# The crossover between raster and vector writing

**Student:** A vector beam visits the holes of my photonic crystal and nothing else, while a raster beam sweeps the whole area. How could raster win?

**Lecturer:** Fix the premises first. One beam of current $I$ delivers a uniform dose $D$, a charge per area, to non-overlapping figures. They cover a fraction $c$ of an area $A$, with $0<c<1$, and there are $m$ figures per unit area. Both writers use the same $I$, the same $D$ and square pixels of side $p$. We take the exposed area equal to the drawn area.

The vector writer waits, blanked, for a settling time $t$ before each figure, whatever the length of the jump. The raster writer scans at constant speed and is blanked over empty pixels. Stage motion and data transfer take no time in this model. Neither does the return between raster lines, until we add it.

**Student:** If the beam is blanked, the empty pixels cost nothing.

**Lecturer:** They receive no charge, but at constant speed they take as long as the exposed ones. A pixel needs the charge $Dp^2$, so its dwell time is $Dp^2/I$. Raster passes over $A/p^2$ pixels. Vector exposes $cA/p^2$ pixels and settles $mA$ times:

$$T_R=\frac{AD}{I},\qquad T_V=\frac{cAD}{I}+mAt. \tag{1}$$

Subtracting, vector writing is faster when

$$mt<(1-c)\frac{D}{I}. \tag{2}$$

Per unit area, the left side is the time spent settling and the right side is the time saved by skipping empty pixels.

## Dimensional analysis

**Student:** That leaves five parameters. Must I scan them all?

**Lecturer:** Coverage is already a pure number. For a product $D^\alpha I^\beta m^\gamma t^\delta$ to be dimensionless, charge requires $\alpha+\beta=0$, length requires $\alpha+\gamma=0$, and time requires $\delta=\beta$. One exponent is free, so there is one independent group:

$$\theta=\frac{mtI}{D}=mA_t,\qquad A_t=\frac{It}{D}.$$

Here $A_t$ is the area the beam could expose during one settling time. Dimensions make the speed-up a function of $c$ and $\theta$, and (1) supplies the function:

$$S=\frac{T_R}{T_V}=\frac{1}{c+\theta}. \tag{3}$$

The writers tie at $\theta=1-c$, where $A_t$ equals the empty area per figure, $(1-c)/m$.

## Small and large regimes

**Student:** Then low coverage gives me a speed-up of $1/c$.

**Lecturer:** That requires $\theta\ll c$. Expand (3) as a geometric series on either side of $\theta=c$, varying one parameter with the others fixed:

| Regime | Reached by | Speed-up |
|---|---|---|
| $\theta\ll c$ | small $I$, $t$ or $m$; large $D$ | $S=\frac1c\left[1-\frac{\theta}{c}+O(\theta^2/c^2)\right]$ |
| $\theta\gg c$ | large $I$, $t$ or $m$; small $D$ or $c$ | $S=\frac1\theta\left[1-\frac{c}{\theta}+O(c^2/\theta^2)\right]$ |

If you shrink the figures at fixed number, $S$ saturates at $1/\theta$. At the opposite end, with a small empty fraction $u=1-c$,

$$S=\frac{1}{1+\theta}\left[1+\frac{u}{1+\theta}+O(u^2)\right].$$

As the area fills, the speed-up tends to $1/(1+\theta)$ and raster wins.

**Student:** I'll raise the current. That helps both writers equally.

**Lecturer:** Differentiate (1). The raster time has $\partial\ln T_R/\partial\ln I=-1$, but

$$\frac{\partial\ln T_V}{\partial\ln I}=-\frac{c}{c+\theta}.$$

The vector time approaches the floor $mAt$. There are therefore two crossover currents:

$$I_s=\frac{cD}{mt},\qquad I_*=\frac{(1-c)D}{mt}. \tag{4}$$

At $I_s$, settling takes half of the vector time. At $I_*$, raster catches up. For $c<1/2$ we have $I_s<I_*$, and between them the vector writer spends most of its time waiting yet still finishes first.

## Holes in silicon

**Student:** Show me that for my crystal.

**Lecturer:** Take a triangular lattice of period $a$ = 420 nm and hole radius $r$ = 120 nm, covering 0.25 mm². We expose the holes in a positive resist on the silicon, one figure per hole. The cell area is $\sqrt3a^2/2$, so

$$m=\frac{2}{\sqrt3a^2},\qquad c=\frac{2\pi r^2}{\sqrt3a^2}.$$

This gives 6.55 holes per µm² and a coverage of 0.296. Assume a dose of 300 µC/cm² and a settling time of 20 µs. The times and currents that follow belong to this model resist and writer.

| $I$ (nA) | $\theta$ | $T_R$ (s) | $T_V$ (s) | $S$ |
|---|---|---|---|---|
| 1 | 0.0436 | 750 | 255 | 2.94 |
| 10 | 0.436 | 75 | 54.9 | 1.37 |
| 25 | 1.09 | 30 | 41.6 | 0.721 |

The crossovers are $I_s$ = 6.79 nA and $I_*$ = 16.1 nA, and the vector floor is 32.7 s. The middle row lies between the crossovers: settling takes 59.6 % of the vector time, and vector still wins. In the last row raster wins.

The writing times (1) are plotted against the current for your crystal, with $D$ = 300 µC/cm² and $t$ = 20 µs held fixed. The raster time falls as $1/I$ throughout, while the vector time bends toward its floor of 32.7 s. The exposure part of the vector time drops below that floor at $I_s$, and the raster time drops below the whole vector time at $I_*$.

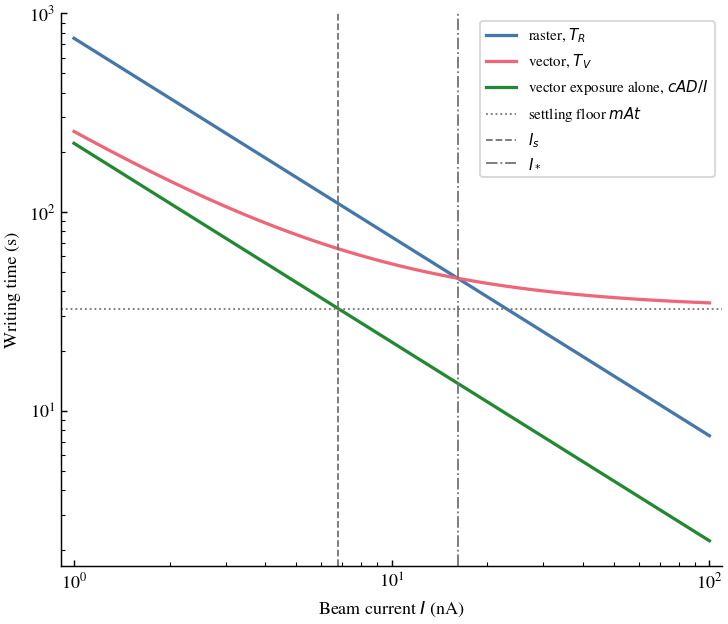

**Student:** If I scale the whole crystal, the coverage is unchanged. Surely the winner is too.

**Lecturer:** At fixed $r/a$, the group $\theta$ varies as $a^{-2}$, so fine lattices favour raster. Solve $\theta=1-c$ for the period, holding either the shape or the radius fixed:

$$a_*^{\rm shape}=\sqrt{\frac{2A_t}{\sqrt3(1-c)}},\qquad a_*^{\rm radius}=\sqrt{\frac{2(A_t+\pi r^2)}{\sqrt3}}.$$

Vector wins above these periods. At 10 nA they are 331 nm and 359 nm. For $A_t\gg\pi r^2$, expanding the second root gives

$$a_*^{\rm radius}\simeq\sqrt{\frac{2A_t}{\sqrt3}}\left(1+\frac{\pi r^2}{2A_t}\right),$$

so the leading term grows as $\sqrt{It/D}$.

**Student:** And for small $A_t$ it tends to a constant times $r$?

**Lecturer:** The formula does, but it leaves our premises first. Non-overlapping holes need $a\ge2r$, so the empty area per cell is at least $(2\sqrt3-\pi)r^2$. If $A_t$ is smaller than that, vector wins at every allowed period. For your radius this happens below 0.697 nA.

## Limits of the writer

**Student:** You have let the pixels go by arbitrarily fast. What if the clock cannot keep up?

**Lecturer:** Add a maximum pixel rate $f$. The dwell time $Dp^2/I$ must be at least $1/f$, so both writers are restricted to $I\le I_{\max}=Dp^2f$. Raster can win at an allowed current if $I_*<I_{\max}$, which by (4) means

$$tf>N_e,\qquad N_e=\frac{1-c}{mp^2}.$$

The dose has cancelled. We are comparing the settling time, counted in clock periods, with the number $N_e$ of empty pixels per figure.

With assumed pixels of 10 nm and an assumed clock of 100 MHz, $I_{\max}$ is 30 nA, above all three tabulated currents. Here $tf$ = 2000 exceeds $N_e$ = 1075, so the crossover can be reached. For a settling time below $N_e/f$ = 10.8 µs, vector would win at every allowed current.

**Student:** You also gave raster a free return between lines.

**Lecturer:** Charge it a time $t_f$ for each line of length $L$ and width $p$. That adds $At_f/(pL)$ to $T_R$ and introduces another group:

$$\varepsilon=\frac{t_f}{pLmt},\qquad S=\frac{1+\varepsilon\theta}{c+\theta}.$$

Vector now wins when $(1-\varepsilon)\theta<1-c$. For $\varepsilon\ge1$ this holds at every current. For $\varepsilon<1$ the tie moves to

$$I_*'=\frac{I_*}{1-\varepsilon}=I_*\left[1+\varepsilon+O(\varepsilon^2)\right].$$

An assumed return time of 10 µs and an assumed line length of 100 µm give $\varepsilon$ = 0.0764. The crossover rises to 17.5 nA, against 17.4 nA from the first-order expression.

**Student:** One more objection. My crystals are separate patches with bare resist between them.

**Lecturer:** Let them fill a fraction $\phi$ of the area that the raster scans, and set $t_f=0$ again. Averaged over that area, the coverage is $\phi c$ and the figure density is $\phi m$. Equation (3) becomes $S=1/[\phi(c+\theta)]$, with $c$ and $\theta$ evaluated inside a patch. At 25 nA, where raster wins on the unbroken crystal, vector regains the lead once the patches fill less than 72.1 % of the scanned area.